\textbf{Question.} Wilson's argument says that the electron density reveals the Hamiltonian, because the nuclei can be read from its peaks. How does this work for an F centre, an electron trapped at an anion vacancy, where the density peaks at a point without a nucleus?

I have the density of a finite cluster that models an F centre in NaCl, but no list of its nuclei. The readings are made up for the exercise and are in atomic units (lengths in bohr, densities in bohr$^{-3}$). The density is positive everywhere and smooth away from 27 maxima. These lie on a cube at $(a/2)(i,j,k)$, with $i,j,k\in\{-1,0,1\}$ and $a=5.64$~\AA{} (compiled lattice constant, listed by Wikipedia). For each set of equivalent maxima I have the density $\bar n$ averaged over spheres of radii $h$, $2h$ and $3h$:

\begin{center}
\begin{tabular}{lccccc}
site & number & $h$ & $\bar n(h)$ & $\bar n(2h)$ & $\bar n(3h)$\\
\hline
centre & 1 & $0.5$ & $0.006811$ & $0.006277$ & $0.005493$\\
face & 6 & $0.004$ & $762.9$ & $698.8$ & $640.1$\\
edge & 12 & $0.004$ & $2802$ & $2447$ & $2137$\\
corner & 8 & $0.004$ & $763.4$ & $699.2$ & $640.6$
\end{tabular}
\end{center}

Each $\ln\bar n$ is in error by at most $\epsilon=0.0003$, rounding included, and the density integrates to $357.1\pm0.3$. Fitting $e^{-2Zr}$ to the last two entries of the centre row gives me $Z=0.133$. Is there a fractional charge at the vacancy? What is the Hamiltonian, and how firmly do the data fix it?

\bigskip
\textbf{Answer.} Where the density is nonzero, a nucleus is marked by a cusp, a nonzero slope of the spherically averaged density at zero radius. Your central maximum has zero slope within its error, and your fractional charge comes from its curvature.

\subsection*{What the density determines}

Assume nonrelativistic electrons and finitely many clamped point nuclei with positive integer charges, with no other external potential. In atomic units, and without the constant nuclear repulsion,
\begin{equation}
H=\sum_{i=1}^{N}\Big[-\tfrac12\nabla_i^2+v(\mathbf r_i)\Big]+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|},
\qquad
v(\mathbf r)=-\sum_A\frac{Z_A}{|\mathbf r-\mathbf R_A|}.
\label{eq:H}
\end{equation}
Let $n$ be the density of a bound eigenstate $\Psi$ of such a Hamiltonian, so that $\int n\,d^3r=N$. For any point $\mathbf P$, let $\bar n(r)$ be the average of $n$ over the sphere of radius $r$ about $\mathbf P$. Let $Z_P$ be the nuclear charge at $\mathbf P$, zero if there is no nucleus.

Put one electron at $\mathbf P+\mathbf s$, with $r=|\mathbf s|$, and keep the others away from $\mathbf P$ and from each other. The eigenfunction has the local form
\begin{equation}
\Psi=\Psi_0+b\,r+\mathbf w\cdot\mathbf s+O(r^2),
\end{equation}
where the coefficients depend on the remaining coordinates and the remainder has a bounded Laplacian. Since $\nabla^2r=2/r$, the divergent part of $H\Psi$ is $-(b+Z_P\Psi_0)/r$. The product $E\Psi$ is bounded, so $b=-Z_P\Psi_0$, and
\begin{equation}
|\Psi|^2=|\Psi_0|^2(1-2Z_Pr)+2\,\mathrm{Re}\,(\Psi_0^*\,\mathbf w\cdot\mathbf s)+O(r^2).
\end{equation}
Averaging over the directions of $\mathbf s$ removes the term in $\mathbf w$. Summing over spins and integrating over the other electrons gives Kato's cusp condition in its form for the density, $\bar n'(0^+)=-2Z_P\,n(\mathbf P)$. Where $n(\mathbf P)\neq0$,
\begin{equation}
Z_P=-\frac{\bar n'(0^+)}{2\,n(\mathbf P)}=-\frac12\,\frac{d\ln\bar n}{dr}\bigg|_{r=0^+}.
\label{eq:cusp}
\end{equation}

If the density is nonzero at every nucleus, the cusps therefore give all the $\mathbf R_A$, equation~\eqref{eq:cusp} gives the $Z_A$, and the integral gives $N$. This fixes $H$ within the class~\eqref{eq:H}, and with it every eigenvalue and eigenspace. The proviso is needed for this reading: a hydrogenic $2p$ state has $\bar n\propto r^2e^{-Zr}$, with zero value and zero slope at its nucleus.

Wherever $n$ is differentiable and nonzero, its linear term averages to zero over the sphere, so equation~\eqref{eq:cusp} gives $Z_P=0$ whether or not the point is a maximum. Since your density is positive everywhere, that leaves your 27 points to be tested.

\subsection*{From readings to charges}

Write $y(r)=\ln\bar n(r)$ and $y_k=y(kh)$. Pass the parabola $\hat y_0-2\hat Zr+\hat c\,r^2$ through the three readings. Solving the three linear equations gives
\begin{equation}
\hat Z=\frac{5y_1-8y_2+3y_3}{4h},
\qquad
\hat c=\frac{y_1-2y_2+y_3}{2h^2}.
\label{eq:est}
\end{equation}
By equation~\eqref{eq:cusp}, $\hat Z$ estimates $Z_P$, while $\hat c$ estimates $c=y''(0)/2$.

\subsection*{How the errors carry through}

Take the positions and radii as free of error. Errors of at most $\epsilon$ in the $y_k$ shift $\hat Z$ by at most $(5+8+3)\epsilon/(4h)=4\epsilon/h$.

A second error arises because $y$ need not be a parabola. Suppose that $|y'''|\le M$ on $0<r\le3h$, a condition that leaves the slope at the origin free. Equation~\eqref{eq:est} returns $Z_P$ for any quadratic $y$, so for error-free readings Taylor's formula with integral remainder gives
\begin{equation}
\begin{aligned}
\hat Z-Z_P&=\int_0^{3h}K(t)\,y'''(t)\,dt,\\
K(t)&=\frac{5(h-t)_+^2-8(2h-t)_+^2+3(3h-t)_+^2}{8h},
\end{aligned}
\end{equation}
where $x_+=\max(x,0)$. The kernel equals $t/2$ on $[0,h]$, is concave with end values $h/2$ and $3h/8$ on $[h,2h]$, and is a positive multiple of a square on $[2h,3h]$. It is thus nonnegative, and its integral is $11h^2/12$. The two errors together obey
\begin{equation}
|\hat Z-Z_P|\le\Delta=\frac{4\epsilon}{h}+\frac{11}{12}Mh^2.
\label{eq:err}
\end{equation}

Shrinking the spheres reduces the second term but amplifies the first. The bound is smallest at $h_*=(24\epsilon/11M)^{1/3}$, where it equals $6\epsilon/h_*$. When $\Delta<1/2$, the interval $\hat Z\pm\Delta$ holds at most one integer. A suitable $h$ achieves this if
\begin{equation}
\epsilon<\frac1{\sqrt{792\,M}}.
\end{equation}

\subsection*{The reconstructed cluster}

As parameters of the model, assume $M=5000$ at the 26 outer maxima and $M=0.05$ at the broad central one. For the outer maxima this gives $h_*=0.0051$ and requires $\epsilon<5.0 \times 10^{-4}$, which your data satisfy. Equations~\eqref{eq:est} and~\eqref{eq:err} yield, at your radii:

\begin{center}
\begin{tabular}{lccc}
site & $\hat Z$ & $\Delta$ & integer in the interval\\
\hline
centre & $0.004$ & $0.014$ & $0$\\
face & $10.97$ & $0.37$ & $11$\\
edge & $16.94$ & $0.37$ & $17$\\
corner & $11.04$ & $0.37$ & $11$
\end{tabular}
\end{center}

The faces and corners carry sodium, the edges carry chlorine, and the centre is empty. The integral admits the single integer $N=357$. The Hamiltonian is~\eqref{eq:H} with this $N$ and
\begin{equation}
v(\mathbf r)=-\sum_{\text{faces, corners}}\frac{11}{|\mathbf r-\mathbf R_A|}-\sum_{\text{edges}}\frac{17}{|\mathbf r-\mathbf R_A|}.
\end{equation}
The nuclear charges sum to $358$, so the cluster is $\mathrm{Na}_{14}\mathrm{Cl}_{12}^{+}$. Closed-shell $\mathrm{Na}^+$ and $\mathrm{Cl}^-$ ions account for $356$ electrons, which leaves one for the F centre.

The premise of integer charges is what makes this count sharp. Without it the bounds on the 27 sites add up to $\pm9.7$, and they leave even the sign of the net charge open.

\subsection*{The maximum at the vacancy}

The second difference in equation~\eqref{eq:est}, divided by $h^2$, is an average of $y''$ with a triangular weight centred at $2h$. Since $|y''(t)-y''(0)|\le Mt$, adding the reading errors gives
\begin{equation}
|\hat c-c|\le Mh+\frac{2\epsilon}{h^2}.
\end{equation}
At the centre, $c=-0.104\pm0.027$ in bohr$^{-2}$. The curvature is negative throughout this interval, as befits a smooth maximum.

Your two-point fit mixes this curvature with the slope. Inserting the parabola gives
\begin{equation}
\frac{y_2-y_3}{2h}=\hat Z-\frac52\,\hat c\,h=0.004+0.129.
\end{equation}
The second term supplies most of your value. Even if fractional charges were allowed, equation~\eqref{eq:err} would limit the central one to $|Z_P|\le0.018$.

The averaged density $\bar n(r)$ about the vacancy is plotted against the radius, with your three readings at $h=0.5$ bohr and both fits continued to $r=0$. The parabola in $\ln\bar n$ passes through all three and arrives almost flat, with $\hat Z=0.004$. Your exponential with $Z=0.133$ has a cusp by construction, and it overshoots the innermost reading.

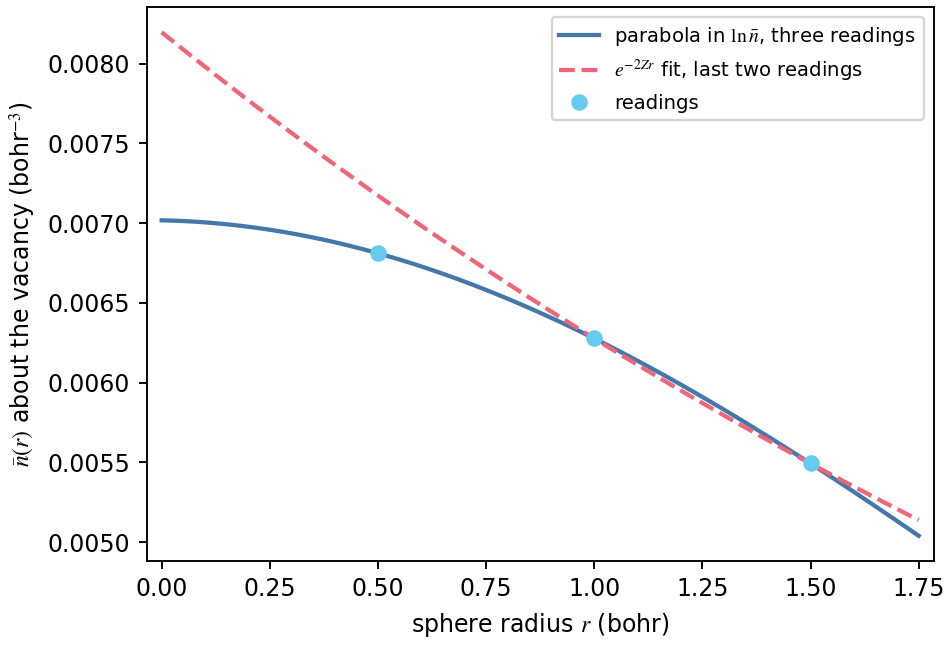

Finally, the absence of a cusp excludes a point charge, while the premise~\eqref{eq:H} is what excludes a smooth well at the vacancy. One electron in the potential $\omega^2r^2/2$ has the ground-state density $n\propto e^{-\omega r^2}$. With $\omega=-\hat c$ it reproduces the fitted central curvature, yet equation~\eqref{eq:cusp} returns zero at every point of it. Within the class~\eqref{eq:H} there is no such extra term: the 26 nuclei and the electron number fix the Hamiltonian, and the maximum at the vacancy is a property of its eigenstate.